# Momentum-density tail of H⁻ and Li⁺ from the cusps of a two-electron function

## Problem

Two electrons in a singlet state move about a fixed point nucleus of charge number $Z$. Their spatial wave function is the assumed model function

$$\Psi(\mathbf r_1,\mathbf r_2)=N\,e^{-\alpha(r_1+r_2)}\,(1+\beta r_{12}),\qquad \alpha=\frac{Z}{a_0},\quad \beta=\frac{1}{2a_0},$$

with $r_{12}=|\mathbf r_1-\mathbf r_2|$, the Bohr radius $a_0$ and a real constant $N>0$ that normalises $\Psi$ to one. The slopes $-\alpha$ at the nucleus and $+\beta$ at the meeting point of the electrons are those of Kato's cusp conditions for a fixed nucleus and a singlet pair.

**Conventions.** The partial Fourier transform and the momentum density, as a function of the wave vector $\mathbf k=\mathbf p/\hbar$, are

$$\Phi(\mathbf k;\mathbf r_2)=\int e^{-i\mathbf k\cdot\mathbf r_1}\,\Psi(\mathbf r_1,\mathbf r_2)\,d^3r_1,\qquad n(k)=\frac{2}{(2\pi)^3}\int|\Phi(\mathbf k;\mathbf r_2)|^2\,d^3r_2 .$$

By Parseval's theorem $\int n\,d^3k=2$, the number of electrons. The unit of $n$ is a volume.

**Data.** H⁻ has $Z=$ 1, Li⁺ has $Z=$ 3. The reference wavenumber is $k_0=$ 1000 nm⁻¹.

**Tasks.**

1. Derive the limit $A=\lim_{k\to\infty}k^8n(k)$ from the singular points of $\Psi$.
2. Express $A$ through $\alpha$ and $\beta$.
3. Evaluate $A$ for both ions, and the share of the nuclear cusp in it.
4. Evaluate the leading term $A/k^8$ at $k_0$, and the number of electrons that this term places above $k_0$.
5. Compare $A$ with its value for the product function, $\beta=0$.

## Solution

### 1. The tail from the singular points

**Lighthill's theorem for cubic singularities.** Let $S(x)$ be integrable on the line, and let its fourth derivative, in the sense of distributions, be

$$S''''(x)=\sum_j J_j\,\delta(x-x_j)+s(x),$$

with $s$ integrable. Each derivative multiplies the Fourier transform by $ik$, so that

$$k^4\int S(x)\,e^{-ikx}dx=\sum_j J_j\,e^{-ikx_j}+\int s(x)\,e^{-ikx}dx .$$

The last integral tends to zero as $k\to\infty$ by the Riemann–Lebesgue lemma. The tail is therefore the sum of $J_je^{-ikx_j}/k^4$ over the singular points.

This agrees with the general rule that $|x-x_j|^b$, for $b>-1$ other than an even integer, contributes $-2\sin(\pi b/2)\,\Gamma(b+1)\,e^{-ikx_j}/|k|^{b+1}$. For $b=3$ the rule gives $12\,e^{-ikx_j}/k^4$. The third derivative of $|x-x_j|^3$ jumps by 12, so the local singular term of $S$ is $J_j|x-x_j|^3/12$, and its transform is $J_je^{-ikx_j}/k^4$.

**Reduction to one dimension.** Fix $\mathbf r_2\neq0$ and let $x$ be the component of $\mathbf r_1$ along $\mathbf k$. Let $S(x)$ be the integral of $\Psi$ over the plane of constant $x$. Then

$$\Phi(\mathbf k;\mathbf r_2)=\int S(x)\,e^{-ikx}dx .$$

Derivatives within the plane integrate to zero, because $\Psi$ decays exponentially. Hence $S''''(x)$ is the plane integral of $\nabla_1^4\Psi$, where $\nabla_1^4=(\nabla_1^2)^2$.

**The singular terms.** Write $f=e^{-\alpha r_1}$ and $g=1+\beta r_{12}$, so that $\Psi=N e^{-\alpha r_2}fg$. All derivatives below act on $\mathbf r_1$. With $\nabla^2(1/r)=-4\pi\delta(\mathbf r)$,

$$\nabla^2 f=\Big(\alpha^2-\frac{2\alpha}{r_1}\Big)f,\qquad \nabla^4 f=8\pi\alpha\,\delta(\mathbf r_1)+\Big(\alpha^4-\frac{4\alpha^3}{r_1}\Big)f,$$

$$\nabla^2 g=\frac{2\beta}{r_{12}},\qquad \nabla^4 g=-8\pi\beta\,\delta(\mathbf r_1-\mathbf r_2).$$

Since $f$ and $g$ are singular at different points, the product rule holds:

$$\nabla^4(fg)=g\nabla^4f+4\nabla(\nabla^2f)\cdot\nabla g+2\nabla^2f\,\nabla^2g+4\sum_{ij}\partial_i\partial_jf\,\partial_i\partial_jg+4\nabla f\cdot\nabla(\nabla^2g)+f\nabla^4g .$$

The first and last terms hold the delta functions. Therefore

$$\nabla_1^4\Psi=8\pi\alpha\,\Psi(0,\mathbf r_2)\,\delta(\mathbf r_1)-8\pi\beta\,\Psi(\mathbf r_2,\mathbf r_2)\,\delta(\mathbf r_1-\mathbf r_2)+w(\mathbf r_1,\mathbf r_2),$$

where $w$ collects the ordinary functions.

**A bound on the remainder.** Apart from constants and the prefactor $Ne^{-\alpha r_2}$, the terms of $w$ are bounded by $f$ times one of

- $1+\beta r_{12}$ or $(1+\beta r_{12})/r_1$,
- $1$, $1/r_1$ or $1/r_1^2$,
- $1/r_{12}$, $1/r_{12}^2$ or $1/(r_1r_{12})$.

The first group has integrals over $\mathbf r_1$ that grow at most linearly with $r_2$, because $r_{12}\le r_1+r_2$. The second group has finite integrals that do not depend on $\mathbf r_2$.

For the third group, the integral of $f/r_{12}^2$ over the ball $r_{12}<1/\alpha$ is at most $4\pi/\alpha$, and outside this ball $1/r_{12}^2\le\alpha^2$. Its integral is thus bounded for all $\mathbf r_2$. The other two members follow from

$$\frac1{r_{12}}\le\frac12\Big(\alpha+\frac1{\alpha r_{12}^2}\Big),\qquad \frac1{r_1r_{12}}\le\frac12\Big(\frac1{r_1^2}+\frac1{r_{12}^2}\Big).$$

With a constant $M$ independent of $\mathbf r_2$,

$$\int|w|\,d^3r_1\le M\,(1+\beta r_2)\,e^{-\alpha r_2}.$$

**The tail of the partial transform.** The plane integral of $w$ is the integrable function $s(x)$ of the theorem. The singular points are $x_1=0$ and $x_2=\mathbf k\cdot\mathbf r_2/k$, and their strengths are the two coefficients of the delta functions. Hence, for each $\mathbf r_2\ne0$,

$$k^4\Phi(\mathbf k;\mathbf r_2)=8\pi\left[\alpha\,\Psi(0,\mathbf r_2)-\beta\,e^{-i\mathbf k\cdot\mathbf r_2}\,\Psi(\mathbf r_2,\mathbf r_2)\right]+o(1).$$

**The density.** The bound on $w$ and the explicit form of the two singular terms show that $|k^4\Phi|$ stays below a constant times $(1+\beta r_2)e^{-\alpha r_2}$, whatever $\mathbf k$ is. This function is square integrable. By dominated convergence, the $o(1)$ term contributes nothing to the limit of $\int|k^4\Phi|^2d^3r_2$.

The square of the bracket contains the cross term

$$-2\alpha\beta\int\cos(\mathbf k\cdot\mathbf r)\,\Psi(0,\mathbf r)\,\Psi(\mathbf r,\mathbf r)\,d^3r .$$

It tends to zero by the Riemann–Lebesgue lemma, since the product of the two functions is integrable. The phase between the two singular points thus removes their interference. What remains is

$$\boxed{A=\frac{16}{\pi}\left(\alpha^2I_n+\beta^2I_e\right)},\qquad I_n=\int\Psi(0,\mathbf r)^2\,d^3r,\quad I_e=\int\Psi(\mathbf r,\mathbf r)^2\,d^3r .$$

The prefactor is $2(8\pi)^2/(2\pi)^3=16/\pi$. As a density in $\mathbf p$, the distribution is $n(p/\hbar)/\hbar^3$, and its leading term is $\hbar^5A/p^8$.

**Units.** $\Psi^2$ has the unit length⁻⁶, so $I_n$ and $I_e$ have length⁻³. With $\alpha^2$ and $\beta^2$ in length⁻², $A$ has length⁻⁵, and $A/k^8$ has length³, as a density in $\mathbf k$ must.

### 2. The integrals

**Normalisation.** Let $\langle\cdot\rangle$ denote the average over two independent electrons, each with the density $(\alpha^3/\pi)e^{-2\alpha r}$. Then

$$\frac1{N^2}=\frac{\pi^2}{\alpha^6}\left(1+2\beta\langle r_{12}\rangle+\beta^2\langle r_{12}^2\rangle\right).$$

The mean of $\mathbf r_1\cdot\mathbf r_2$ vanishes, so

$$\langle r_{12}^2\rangle=2\langle r^2\rangle=2\cdot4\alpha^3\,\frac{4!}{(2\alpha)^5}=\frac{6}{\alpha^2}.$$

For $\langle r_{12}\rangle$, first average over the angle between the two position vectors. With $r_>$ and $r_<$ the larger and smaller radius,

$$\frac{(r_1+r_2)^3-|r_1-r_2|^3}{6r_1r_2}=r_>+\frac{r_<^2}{3r_>}.$$

Put $x=2\alpha r_>$ and $r_<=v\,r_>$ with $0<v<1$. The two orderings of the radii contribute equally, and

$$\langle r_{12}\rangle=\frac1{4\alpha}\int_0^1\!dv\left(v^2+\frac{v^4}{3}\right)\int_0^\infty x^6e^{-x(1+v)}dx=\frac{6!}{4\alpha}\int_0^1\frac{v^2+v^4/3}{(1+v)^7}\,dv .$$

The substitution $u=1+v$ turns the integrand into a sum of powers of $u$, and the result is

$$\langle r_{12}\rangle=\frac{1}{4\alpha}\cdot\frac{35}{4}=\frac{35}{16\,\alpha}.$$

With the pure number $t=\beta/\alpha=1/(2Z)$,

$$N^2=\frac{\alpha^6}{\pi^2D},\qquad D=1+\frac{35}{8}t+6t^2 .$$

**Coalescence integrals.** At the nucleus $\Psi(0,\mathbf r)=Ne^{-\alpha r}(1+\beta r)$, and at the meeting point of the electrons $\Psi(\mathbf r,\mathbf r)=Ne^{-2\alpha r}$. Therefore

$$I_n=4\pi N^2\int_0^\infty r^2e^{-2\alpha r}(1+\beta r)^2dr=\frac{\alpha^3}{\pi}\,\frac{1+3t+3t^2}{D},$$

$$I_e=4\pi N^2\int_0^\infty r^2e^{-4\alpha r}dr=\frac{\alpha^3}{\pi}\,\frac{1}{8D}.$$

Insertion into the boxed formula gives

$$\boxed{A=\frac{16\,\alpha^5}{\pi^2}\,Q(t)},\qquad Q(t)=\frac{1+3t+\frac{25}{8}t^2}{1+\frac{35}{8}t+6t^2}.$$

The share of the nuclear cusp in $A$ is

$$\eta=\frac{\alpha^2I_n}{\alpha^2I_n+\beta^2I_e}=\frac{1+3t+3t^2}{1+3t+\frac{25}{8}t^2}.$$

### 3. Values of the tail coefficient

The electron–electron slope is $\beta=$ 9.45 nm⁻¹ for both ions. For H⁻, $t=1/2$ and $\alpha=$ 18.9 nm⁻¹. The normalisation sum is $D=$ 4.69, which gives $N=$ 992 nm⁻³. The two contributions to the tail coefficient are

- nuclear cusp: $16\alpha^2I_n/\pi=$ 2.71 × 10⁶ nm⁻⁵,
- electron–electron cusp: $16\beta^2I_e/\pi=$ 2.60 × 10⁴ nm⁻⁵.

For Li⁺, $t=1/6$, and the same formulas apply with the larger $\alpha$.

| Quantity | Unit | H⁻ model | Li⁺ model |
|---|---|---|---|
| $\alpha$ | nm⁻¹ | 18.9 | 56.7 |
| $D$ | – | 4.69 | 1.90 |
| $N$ | nm⁻³ | 992 | 4.21 × 10⁴ |
| $I_n$ | nm⁻³ | 1490 | 4.84 × 10⁴ |
| $I_e$ | nm⁻³ | 57.3 | 3820 |
| $A$ | nm⁻⁵ | 2.73 × 10⁶ | 7.95 × 10⁸ |
| $A\,a_0^5$ | – | 1.13 | 330 |
| $\eta$ | % | 99.05 | 99.78 |

These are values of the model functions. In both of them the nuclear cusp supplies the larger part of the tail. This holds for every $t>0$ in the model, because the electron–electron part of the numerator of $Q$ is $t^2/8$, which is smaller than the nuclear part $1+3t+3t^2$.

### 4. The leading term at the reference wavenumber

The wavenumber $k_0=$ 1000 nm⁻¹ corresponds to the momentum $p_0=\hbar k_0=$ 1.05 × 10⁻²² kg m s⁻¹. The leading term of the density there is $A/k_0^8$:

- H⁻ model: 2.73 × 10⁻¹⁸ nm³,
- Li⁺ model: 7.95 × 10⁻¹⁶ nm³.

The number of electrons that the leading term places above $k_0$ is

$$P=\int_{k_0}^\infty4\pi k^2\,\frac{A}{k^8}\,dk=\frac{4\pi A}{5k_0^5}.$$

The units cancel, since $A$ and $k_0^5$ both have length⁻⁵. The results, out of two electrons per ion, are

- H⁻ model: $P=$ 6.87 × 10⁻⁹,
- Li⁺ model: $P=$ 2.00 × 10⁻⁶.

### 5. Comparison with the product function

For $\beta=0$ we have $t=0$ and $Q=1$, so the tail coefficient is $16\alpha^5/\pi^2$. The factor $Q(t)$ is therefore the ratio of the two coefficients at equal $\alpha$:

- H⁻ model: $Q=$ 0.700,
- Li⁺ model: $Q=$ 0.837.

The factor $1+\beta r_{12}$ adds a second singular point, yet it lowers the tail. For every $t>0$ the denominator of $Q$ exceeds the numerator, since $35/8>3$ and $6>25/8$. The normalisation sum $D$ grows faster with $t$ than the weight at the two coalescence points.

The tail coefficient falls steadily below its product-function value as $t$ grows, and the H⁻ model lies lower on the curve than the Li⁺ model. Plotted is the ratio $Q(t)$ of the two coefficients at equal $\alpha$, with the two ions marked at $t=1/6$ for Li⁺ and $t=1/2$ for H⁻.

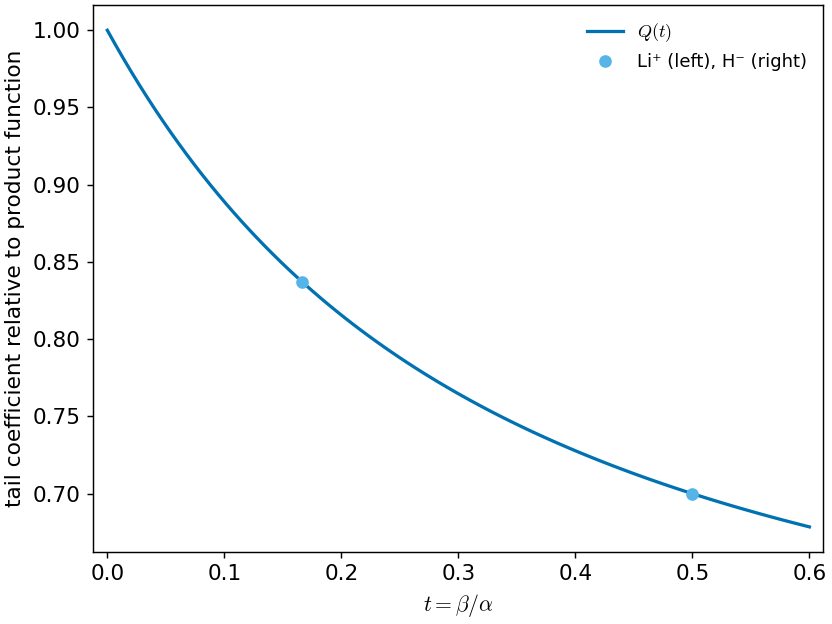

The ratio of the two ions follows as

$$\frac{A(\mathrm{Li}^+)}{A(\mathrm H^-)}=3^5\,\frac{Q(1/6)}{Q(1/2)},$$

which equals 291. The factor $3^5$ comes from $\alpha^5$, and the quotient of the $Q$ values, 1.20, raises the ratio above it.